Charge-sharing read signal of a one-transistor cell

1. Statement

A one-transistor memory cell consists of a storage capacitor Cs and an access transistor. The transistor joins the storage node of the capacitor to a bitline when its gate, the wordline, is raised. Let the storage node hold the voltage Vc, and let the bitline, of capacitance Cb, be precharged to Vpre and then left floating. Under premises P1 to P3 below, turning the transistor on makes both nodes tend to the common voltage

Vf = (Cs Vc + Cb Vpre)/(Cs + Cb).   (1)

The resulting shift of the bitline, called the read signal, is

ΔV = Vf − Vpre = (Vc − Vpre) Cs/(Cs + Cb).   (2)

The factor that multiplies Vc − Vpre is the transfer ratio

T = Cs/(Cs + Cb) = 1/(1 + Cb/Cs),   (3)

which lies between 0 and 1. For full stored levels and precharge to half the supply voltage VDD (premise P4), the signal is

ΔV = ±(VDD/2)/(1 + Cb/Cs),   (4)

with the upper sign for a stored 1 and the lower sign for a stored 0. The signal is independent of the constant voltage on the other electrode of the cell capacitor. It is also independent of the conductance of the transistor, which sets the time that the signal takes to develop.

2. Conventions and premises

All node voltages are measured from ground. The transistor is turned on at the time t = 0. The storage node has the voltage Vs(t) and the bitline the voltage Vb(t), with Vs(0) = Vc and Vb(0) = Vpre. Their difference and its initial value are written

U = Vs − Vb,   U0 = Vc − Vpre.

The current I through the transistor is counted positive from the storage node to the bitline. A positive ΔV means that the bitline rises.

P1. Linear capacitances to fixed potentials. The storage node and the bitline are each an equipotential conductor. The storage node has the constant capacitance Cs to a counter-electrode, the plate, which is held at the constant voltage Vp. The bitline has constant capacitances Ck to surrounding conductors, numbered by k, which are held at constant voltages Vk. The bitline capacitance is their sum, Cb = Σ Ck, and includes the input capacitance of the sensing circuit. There is no direct capacitance between the storage node and the bitline.

P2. Isolation during the read. For t ≥ 0 the precharge circuit is disconnected, the sensing circuit draws no current, and neither node leaks. Apart from the access transistor, no path carries charge to or from either node.

P3. A conducting switch that stores no charge. The transistor holds no charge of its own, and its gate has no capacitance to either node. Its current is I = G U. The conductance G may vary continuously with time and with the node voltages, but it stays at or above some positive constant G0 for t ≥ 0.

P4. Full levels and half-supply precharge. A stored 1 is Vc = VDD, a stored 0 is Vc = 0, and Vpre = VDD/2.

Equations (1) and (2) hold under P1 to P3 for any Vc and Vpre. Equation (4) requires P4 as well.

3. Proof

Step 1. Charges on the nodes. By P1, the charge on each node is the sum, over its capacitances, of the capacitance times the voltage across it:

Qs = Cs (Vs − Vp),
Qb = Σ Ck (Vb − Vk) = Cb Vb − Σ Ck Vk.   (5)

Step 2. Equations of motion. By P2, these charges change through the transistor current and through nothing else. By P3, the current that leaves one node enters the other. Hence dQs/dt = −I and dQb/dt = +I. The voltages Vp and Vk are constant, so they drop out when (5) is differentiated:

Cs dVs/dt = −I,   Cb dVb/dt = +I.   (6)

Neither these equations nor the initial values contain Vp or Vk. The course of Vs and Vb is therefore independent of them.

Step 3. Conservation of charge. Adding the two equations (6) gives d(Cs Vs + Cb Vb)/dt = 0. The sum in parentheses keeps its initial value:

Cs Vs + Cb Vb = Cs Vc + Cb Vpre = (Cs + Cb) Vf.   (7)

At this stage Vf is an abbreviation for the right-hand side of (1). It is the mean of the two initial voltages, weighted by the capacitances, and so lies between them.

Step 4. Reduction to one variable. Insert Vs = Vb + U in (7). This gives (Cs + Cb) Vb + Cs U = (Cs + Cb) Vf. Dividing by Cs + Cb yields Vb, and adding U yields Vs:

Vb = Vf − T U,   Vs = Vf + (1 − T) U.   (8)

Since T and 1 − T are both positive, the two node voltages lie on opposite sides of Vf as long as U differs from zero.

Step 5. Decay of the difference. Divide the first of equations (6) by Cs and the second by Cb, and subtract the second from the first:

dU/dt = −I (1/Cs + 1/Cb) = −I/Cr,
Cr = Cs Cb/(Cs + Cb) = T Cb = (1 − T) Cs.   (9)

Here Cr is the series capacitance of cell and bitline. With I = G U, and with G evaluated along the actual course of the voltages, (9) becomes dU/dt = −(G/Cr) U. Its solution is

U(t) = U0 exp[−(1/Cr) ∫ G dt′],   (10)

where the integral runs from 0 to t. The exponential is positive, so U keeps the sign of U0. By P3 the integral is at least G0 t, so that |U| ≤ |U0| exp(−G0 t/Cr). Thus U tends to zero.

Step 6. The final voltage and the signal. With U → 0, equations (8) show that Vb and Vs both tend to Vf, which proves (1). Subtracting the precharge voltage gives

ΔV = [Cs Vc + Cb Vpre − (Cs + Cb) Vpre]/(Cs + Cb)
   = Cs (Vc − Vpre)/(Cs + Cb) = T U0,

which proves (2). The conductance does not appear in this limit.

For U0 ≠ 0, the first of equations (8) also gives the shift at any intermediate time:

Vb(t) − Vpre = T (U0 − U) = ΔV (1 − U/U0).   (11)

By (10), U/U0 falls steadily from 1 toward 0, so the bitline approaches its final value without overshoot. For a constant conductance the shift is ΔV [1 − exp(−G t/Cr)].

Step 7. Full levels. Under P4, a stored 1 has U0 = VDD − VDD/2 = +VDD/2, and a stored 0 has U0 = 0 − VDD/2 = −VDD/2. Multiplying by T in the second form of (3) gives (4). This completes the proof.

4. The wordline voltage and the settling time

Take as a model of the switch an n-channel transistor that obeys the square law, with a constant threshold voltage Vt and a constant gain factor β > 0. As in P3, it stores no charge and has no gate capacitance to the nodes. Its gate is held at the wordline voltage VWL for t ≥ 0. With the abbreviations W = VWL − Vt and p(x) = max(x, 0), the model is defined by

I = (β/2) [p(W − Vb)² − p(W − Vs)²].   (12)

In this form either node can act as the source. One term vanishes when one node lies above W, and the current vanishes when both do.

Claim A. If W > Vf, the transistor (12) has the positive lower bound on G that P3 requires, and the signal is given by (2).

Proof. For U0 = 0 no current flows and there is nothing to prove, so let U0 ≠ 0. The function p does not decrease with its argument. The current (12) therefore has the sign of U or is zero, which means G ≥ 0. Equations (8) and (10) were obtained without the bound G0, and they give |U| ≤ |U0| and VL ≤ Vf ≤ VH, where VL is the lower and VH the higher of the two node voltages. There are two cases.

If VH ≤ W, both terms of (12) are present. Factoring the difference of squares and dividing by U gives

G = (β/2)(2W − VL − VH) ≥ (β/2)(W − VL) ≥ (β/2)(W − Vf).

If VH > W, the term of the higher node vanishes, and

G = (β/2)(W − VL)²/|U| ≥ (β/2)(W − Vf)²/|U0|.

Both bounds are positive constants, and the smaller of them serves as G0. This proves the claim.

Claim B. If Vc > Vpre and Vpre < W < Vf, the bitline shift tends to W − Vpre, which is less than the value (2).

Proof. By (8) and (10), Vs ≥ Vf > W at all times, so the second term of (12) vanishes. The bitline equation in (6) becomes Cb dVb/dt = (β/2)(W − Vb)². Separating the variables and integrating from t = 0 gives

1/(W − Vb) = 1/(W − Vpre) + β t/(2Cb).

The right-hand side grows without bound, so Vb tends to W. The shift tends to W − Vpre, and W < Vf makes this smaller than Vf − Vpre.

Claim C. Let W exceed both Vc and Vpre, let U0 ≠ 0, and let δ be a number between 0 and 1. The bitline shift reaches the fraction 1 − δ of ΔV at the time

tδ = τ ln[(1/δ − κ)/(1 − κ)],   (13)

where

τ = Cr/[β (W − Vf)],   κ = (1 − 2T) U0/[2 (W − Vf)].   (14)

Proof. By (8) and (10), both node voltages stay between Vc and Vpre, and hence below W. The first case of Claim A applies throughout, so G = β [W − (Vs + Vb)/2]. Equations (8) give Vs + Vb = 2Vf + (1 − 2T) U, and therefore

G = β [W − Vf − (1 − 2T) U/2] = β (W − Vf)(1 − κ U/U0).

Since G is positive at t = 0, where U = U0, it follows that κ < 1. Equation (9) now reads

dU/dt = −(U/τ)(1 − κ U/U0).

Substitute y = U0/U, for which dy/dt = −(U0/U²) dU/dt. The equation becomes linear, dy/dt = (y − κ)/τ, with y(0) = 1. Its solution is y = κ + (1 − κ) exp(t/τ), that is,

U(t) = U0/[κ + (1 − κ) exp(t/τ)].   (15)

By (11), the shift equals (1 − δ) ΔV when U/U0 = δ, or y = 1/δ. Solving (15) for this time gives (13).

5. Consequences

Transferred charge and heat. The charge delivered to the bitline is its capacitance times its shift. By (2) and (9),

ΔQ = Cb ΔV = Cr U0.   (16)

The transistor dissipates the power I U. Equation (9) gives I dt = −Cr dU, and U runs from U0 to 0, so the total heat is

E = ∫ I U dt = Cr U0²/2.   (17)

Like the signal, the charge and the heat are independent of G.

The read alters the stored level. After the read the storage node is at Vf, so its distance from the precharge voltage has shrunk from U0 to T U0. Suppose that the transistor is turned off, the bitline is precharged again and the cell is read without being rewritten. Equation (2) then applies with Vf in place of Vc and gives the signal T² U0. By induction, the nth such read gives Tⁿ U0. Restoring the original level after one read requires the charge Cs (Vc − Vf) = (1 − T) Cs U0 to be returned to the storage node, and by (9) this equals ΔQ.

Half-supply precharge maximizes the weaker signal. Keep the levels VDD and 0, but let Vpre take any value between them. By (2) the two signals are

ΔV(1) = T (VDD − Vpre),   ΔV(0) = −T Vpre.

Their magnitudes add up to T VDD, whatever the precharge. The smaller magnitude is therefore at most T VDD/2. It attains this value when the two are equal, which is the case at Vpre = VDD/2.

Largest bitline load. Add the premise that the sensing circuit compares the settled bitline with a reference at Vpre, and that it requires a signal of the correct sign with a magnitude of at least Vmin, where 0 < Vmin < VDD/2. Under P4, equation (4) turns this requirement into (VDD/2)/(1 + Cb/Cs) ≥ Vmin, or

Cb/Cs ≤ VDD/(2Vmin) − 1.   (18)

Charge that a stored 1 may lose. Keep Vpre = VDD/2, and let a cell written to VDD lose charge during a holding period that ends before the read begins. Equation (2) holds for the reduced Vc, and ΔV ≥ Vmin requires

Vc ≥ Vc,min = VDD/2 + Vmin (1 + Cb/Cs).   (19)

The charge that may be lost is Cs (VDD − Vc,min), or

Qloss = Cs VDD/2 − (Cs + Cb) Vmin.   (20)

This is non-negative when (18) is met. If a constant current IL drains the node for a holding time th, the 1 remains readable provided that IL ≤ Qloss/th.

6. Capacitance of a trench with a two-layer dielectric

Model the cell capacitor as a cylindrical trench of radius r3 and depth h. Its wall is the plate. The wall is lined with a nitride layer of thickness dN and relative permittivity εN, followed by an oxide layer of thickness dO and relative permittivity εO. The conducting fill is the storage node. The boundary between the layers has the radius r2 = r3 − dN, and the fill has the radius r1 = r2 − dO.

The premises are that both electrodes are perfect conductors, that the layers are linear insulators free of charge, and that the field is radial over the depth h, with no contribution from the bottom or the rim. Then

Cs = 2π ε0 h/[ln(r2/r1)/εO + ln(r3/r2)/εN],   (21)

where ε0 is the vacuum permittivity.

To prove this, place the charge Qs on the fill. By Gauss's law, the electric displacement at the radius r is Qs/(2π r h) in both layers. The field is the displacement divided by ε0 εO in the oxide and by ε0 εN in the nitride. Integrating the field from r1 to r3 gives

Vs − Vp = [Qs/(2π ε0 h)] [ln(r2/r1)/εO + ln(r3/r2)/εN].

The quotient Qs/(Vs − Vp) is (21). It is independent of the voltage, as P1 requires.

7. Numerical illustration

Consider a trench cell with a nitride-oxide dielectric and Cs = 40 fF, on a bitline with Cb = 200 fF, at VDD = 3.3 V, under premises P1 to P4.

The capacitor. Assume a model trench of radius 200 nm, lined with 6 nm of nitride of assumed relative permittivity 7 and 2 nm of oxide of assumed relative permittivity 4; the two thicknesses are assumed as well. Equation (21) gives 8.01 fF per µm of depth. The model trench thus provides the stated Cs at a depth of 4.99 µm.

The signal. The capacitance ratio is Cb/Cs = 5.0, the transfer ratio is T = 0.167, and the precharge voltage is Vpre = 1.65 V. Equation (4) gives

ΔV = ±(1.65 V)/(1 + 5.0) = ±275 mV.

The bitline settles at 1.925 V for a stored 1 and at 1.375 V for a stored 0. The series capacitance is Cr = 33.3 fF. By (16) and (17), either read moves a charge of magnitude 55 fC, or 3.43 × 10⁵ elementary charges, and dissipates 45.4 fJ. These values follow from Cs, Cb and VDD and do not depend on the assumed trench parameters.

The settling time. Assume a model transistor with Vt = 1 V and β = 50 µA/V², and assume a wordline voltage VWL = 4.5 V. Then W = 3.5 V exceeds VDD, so Claims A and C apply to both stored levels. With δ = 0.01, equations (13) and (14) give the time at which the bitline has covered 99 percent of its shift:

Stored 1: τ = 0.423 ns, κ = 0.349, tδ = 2.13 ns.
Stored 0: τ = 0.314 ns, κ = −0.259, tδ = 1.37 ns.

In this model the two signals have the same final magnitude, and the 0 reaches the stated fraction sooner than the 1.

The margin. Assume that the sensing circuit requires Vmin = 100 mV. The full-level signal exceeds this by 175 mV, and (18) allows a ratio Cb/Cs of up to 15.5. A second read without rewriting would give a magnitude of 45.8 mV, which is below Vmin, so the model cell has to be restored after each read. By (19) and (20), a stored 1 remains readable down to Vc,min = 2.25 V, which corresponds to a loss of 42 fC. For an assumed holding time of 50 ms, the constant leakage current of the model cell may be at most 0.840 pA.

The full-level signal falls as the bitline load grows and meets Vmin = 100 mV at Cb/Cs = 15.5, while the signal of a second read without rewriting meets it already at 3.06. The figure shows the two magnitudes, T VDD/2 and T² VDD/2, on a logarithmic scale against Cb/Cs at VDD = 3.3 V. The model cell, with Cb/Cs = 5.0, lies between the two crossings, so its first read can be sensed and its second cannot.

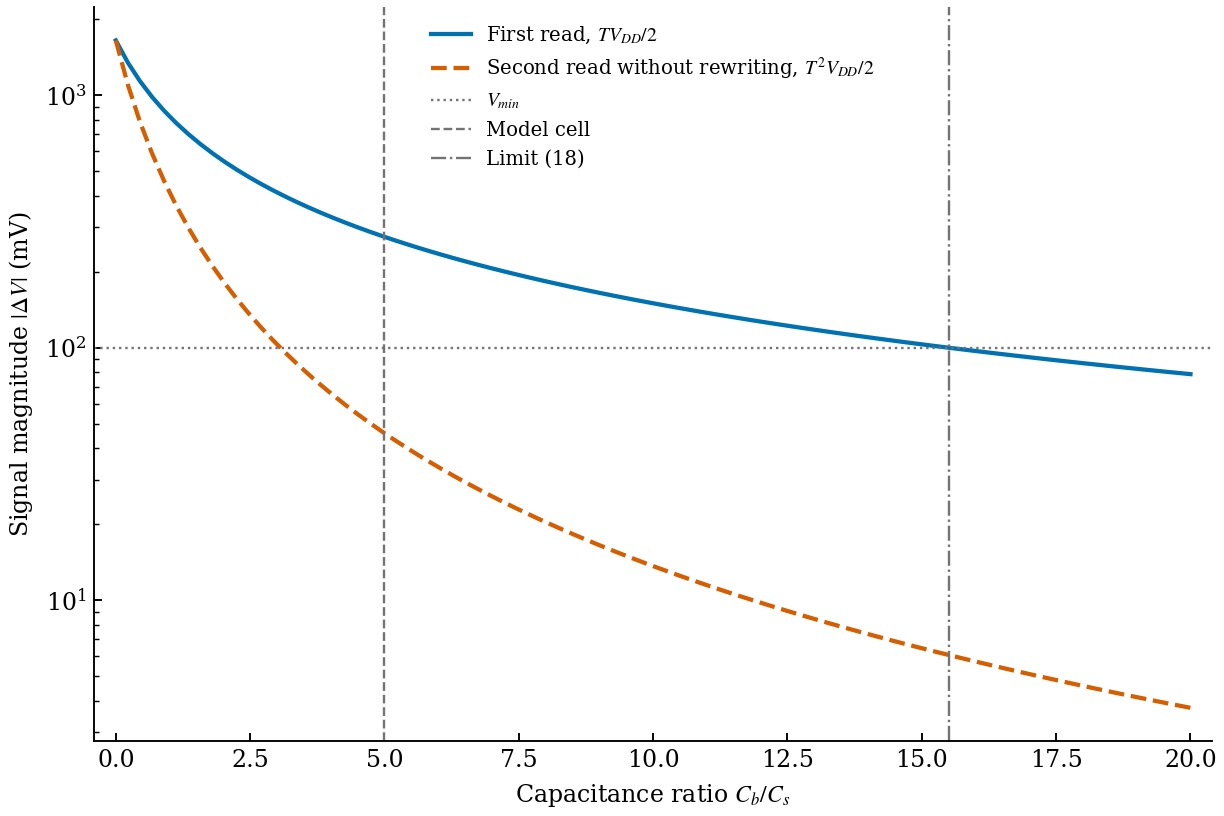

